In-plane strain from zeroth-zone streak spacing

A BaTiO₃ film on SrTiO₃(001) is examined by reflection high-energy electron diffraction. The first streak of the zeroth Laue zone is read once on the bare substrate and once on the film. The task is to find the film's in-plane lattice parameter relative to that of the substrate.

Geometry and conventions

The surface is the plane z = 0, with z pointing into the vacuum. The beam travels along +x and descends towards the surface at the grazing angle θ. Its azimuth is [100]. A flat screen stands normal to x, at the distance R from the point of impact, measured along x. Transverse positions on the screen are measured along y from the plane of incidence, and heights from the trace of the surface plane.

Both surfaces have a square, unreconstructed mesh of side a, aligned with x and y. Their reciprocal rods stand at (2π/a)(m, n), with integers m and n. The zeroth zone has m = 0, and its first streak has n = 1, so that g = 2π/a. The wave number is k = 2π/λ. Scattering is elastic, and the electrons travel in straight lines from the impact point to the screen. Each streak is read where its sharp rod meets the Ewald sphere.

Subscripts s and f denote the substrate reading and the film reading. The strain relative to the substrate is

ε = (a_f − a_s)/a_s.

This differs from the elastic strain of the film, e = a_f/a_b − 1, which refers to the film's own bulk parameter a_b.

The two readings

The compiled room-temperature lattice parameters are a_s = 3.905 Å for SrTiO₃ (Zhang 2017) and a_b = 3.994 Å for the a axis of tetragonal BaTiO₃ (Wikipedia). The mismatch is therefore (a_b − a_s)/a_s = 2.28 percent.

The readings are those of a model film that is fully relaxed, with its c axis along z and a_f = a_b. Both are taken at room temperature with the same beam energy of 20 keV. Between them the beam is deflected to a steeper angle, and its point of impact moves 3 mm away from the screen. The sample and the screen keep their orientation.

Substrate: R_s = 300 mm, θ_s = 2°, D_s = 6.6021 mm.
Film: R_f = 303 mm, θ_f = 3°, D_f = 6.5245 mm.

Here D is the transverse distance of the first streak from the plane of incidence.

A wrong attempt

The following argument is wrong and reaches a wrong strain.

(W1) The first streak lies at D = Rg/(k cos θ).

(W2) With g = 2π/a this becomes D = C/a, where C = 2πR/(k cos θ).

(W3) The constant C is the same for both readings, so a_f/a_s = D_s/D_f.

(W4) Hence ε = D_s/D_f − 1 = 1.19 percent.

The attempt then compares this strain with the mismatch. It assigns the film a degree of relaxation (a_f − a_s)/(a_b − a_s) of 0.522, and an elastic strain e of −1.07 percent. The film is declared partly relaxed and still under in-plane compression.

The symptom

The specular spot gives the error away. It belongs to g = 0, so its outgoing wave vector is (k cos θ, 0, k sin θ). It strikes the screen at the height

H = R tan θ.

No lattice parameter enters H. If R and θ are the same in two readings, the specular spot must stand at the same height, whatever crystal lies under the beam. Here the heights are

H_s = 10.5 mm and H_f = 15.9 mm.

The geometry has therefore changed between the readings.

A null test shows what this does to the strain. Suppose that the bare substrate were read in both geometries. The lattice parameter would cancel from the ratio of the two distances, and the formula in W4 would return

(R_s/cos θ_s)/(R_f/cos θ_f) − 1 = −1.07 percent

as the strain of a crystal relative to itself. The correct answer is zero. The value found is also the elastic strain that the attempt assigned to the film, so the supposed compression comes entirely from the changed geometry.

The faulty line

The faulty line is W3. Lines W1 and W2 hold for each reading separately, but C contains R and cos θ. The two readings have constants C_s and C_f, and their ratio is

C_f/C_s = (R_f cos θ_s)/(R_s cos θ_f) = 1.0108.

Line W3 replaces this ratio by 1.

The mended derivation

Step 1: the outgoing wave. Translational symmetry along the surface conserves the in-plane wave vector up to a reciprocal mesh vector. For the first rod of the zeroth zone this gives

k_x = k cos θ, k_y = g.

Elastic scattering fixes the remaining component:

k_z² = k² − k² cos²θ − g² = k² sin²θ − g².

The beam leaves the surface if g < k sin θ, and k_z is then the positive root. Both readings meet this condition. For the substrate, g = 1.61 Å⁻¹ and k sin θ = 2.55 Å⁻¹. For the film, the two values are 1.57 Å⁻¹ and 3.83 Å⁻¹.

Step 2: the point on the screen. The electron covers the distance R along x. Its transverse displacement is therefore

D = R k_y/k_x = Rg/(k cos θ),

and its height Z is R k_z/k_x. At fixed R, k and θ, D is proportional to g; no small-angle approximation has been made. The two coordinates satisfy

D² + Z² = R² tan²θ = H².

The streak is thus read on a circle that passes through the specular spot and is centred where the plane of incidence cuts the trace of the surface.

Step 3: the effective camera length. Define

L = R/cos θ = √(R² + H²).

This is the straight-line distance from the point of impact to the specular spot. With g = 2π/a the streak position becomes

D = 2πL/(ka), or a = 2πL/(kD).

Step 4: the ratio of lattice parameters. The beam energy is the same in both readings, so k cancels, but L does not:

a_f/a_s = (D_s/D_f)(L_f/L_s).

The strain relative to the substrate is therefore

ε = (D_s R_f cos θ_s)/(D_f R_s cos θ_f) − 1.

If R and θ are unchanged, L_f = L_s and this reduces to ε = D_s/D_f − 1. That shorter formula thus carries the condition L_f = L_s with it.

Step 4 is plotted here for the model film, as the strain from the full and the short formula against θ_f, with the substrate reading held at R_s = 300 mm and θ_s = 2°. The full formula gives the same strain at every angle. The short one agrees with it for R_f = R_s only where θ_f = θ_s, and for R_f = 303 mm it lies too low over the whole range shown.

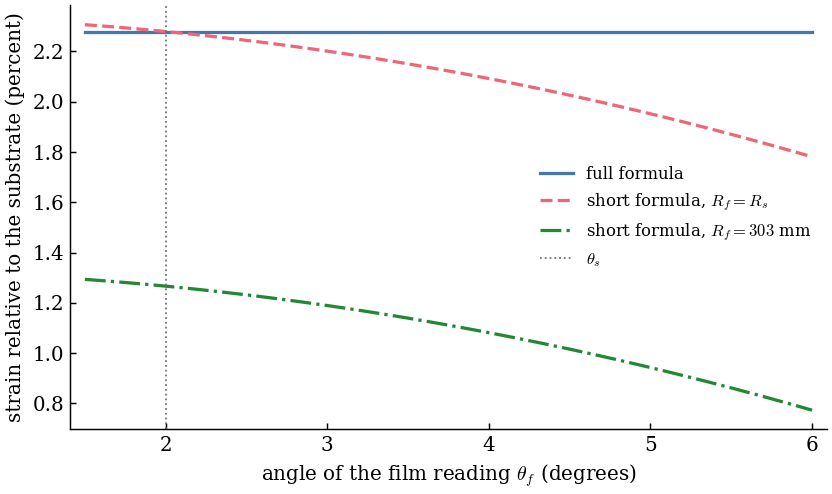

Step 5: the numbers. The camera lengths are L_s = 300.183 mm and L_f = 303.416 mm. They give

ε = 2.28 percent.

This equals the mismatch. The degree of relaxation is 1 and the elastic strain is zero, as they must be for the model film.

The same answer follows if the film is read again in the substrate geometry. Its first streak then lies at 2πL_s/(k a_f) = 6.4550 mm, and the short formula, with this distance in place of D_f, gives 2.28 percent.

The size of the error

Let ε_w be the strain from the wrong attempt. Since 1 + ε_w = D_s/D_f and 1 + ε = (D_s/D_f)(L_f/L_s), the error is

ε_w − ε = (1 + ε)(L_s/L_f − 1).

In this case L_f is larger than L_s. The longer camera length spreads the film's streaks apart, which makes the lattice parameter appear too small. The attempt reports 1.19 percent instead of 2.28 percent. The error is −1.09 percentage points, and its magnitude is 47.8 percent of the strain itself.

The two changes can be examined one at a time. The change of R alone would give an error of

(1 + ε)(R_s/R_f − 1) = −1.01 percentage points.

The change of θ alone would give

(1 + ε)(cos θ_f/cos θ_s − 1) = −0.0779 percentage points.

The shift of the impact point thus does more harm here than the change of angle. The reason appears when both changes are small. Differentiating ln L = ln R − ln cos θ gives, to first order,

ε_w − ε ≈ −(1 + ε)(δR/R + tan θ δθ),

with δθ in radians. A relative change of R enters with the coefficient 1, whereas a change of angle is multiplied by tan θ, which is 0.0349 at the substrate setting.

A tolerance for the geometry

Let the error in strain be allowed to reach a magnitude τ, with the film's camera length too long. If the angle is kept fixed, setting (1 + ε)(1 − R_s/R_f) = τ gives

R_f − R_s = R_s τ/(1 + ε − τ).

For τ = 0.1 percentage points the permitted shift is 0.294 mm. If R is kept fixed and the angle increases instead, the limit is

cos θ_f = cos θ_s [1 − τ/(1 + ε)],

which permits an increase from 2° to 3.23°.

The specular height is a one-sided check. A change in H proves that the geometry has changed. An unchanged H does not prove that it is fixed, because R and θ can change together while R tan θ stays constant. Since L² = R² + H², the camera length then still changes with R. Equal H and equal R together fix L, and so suffice for the short formula.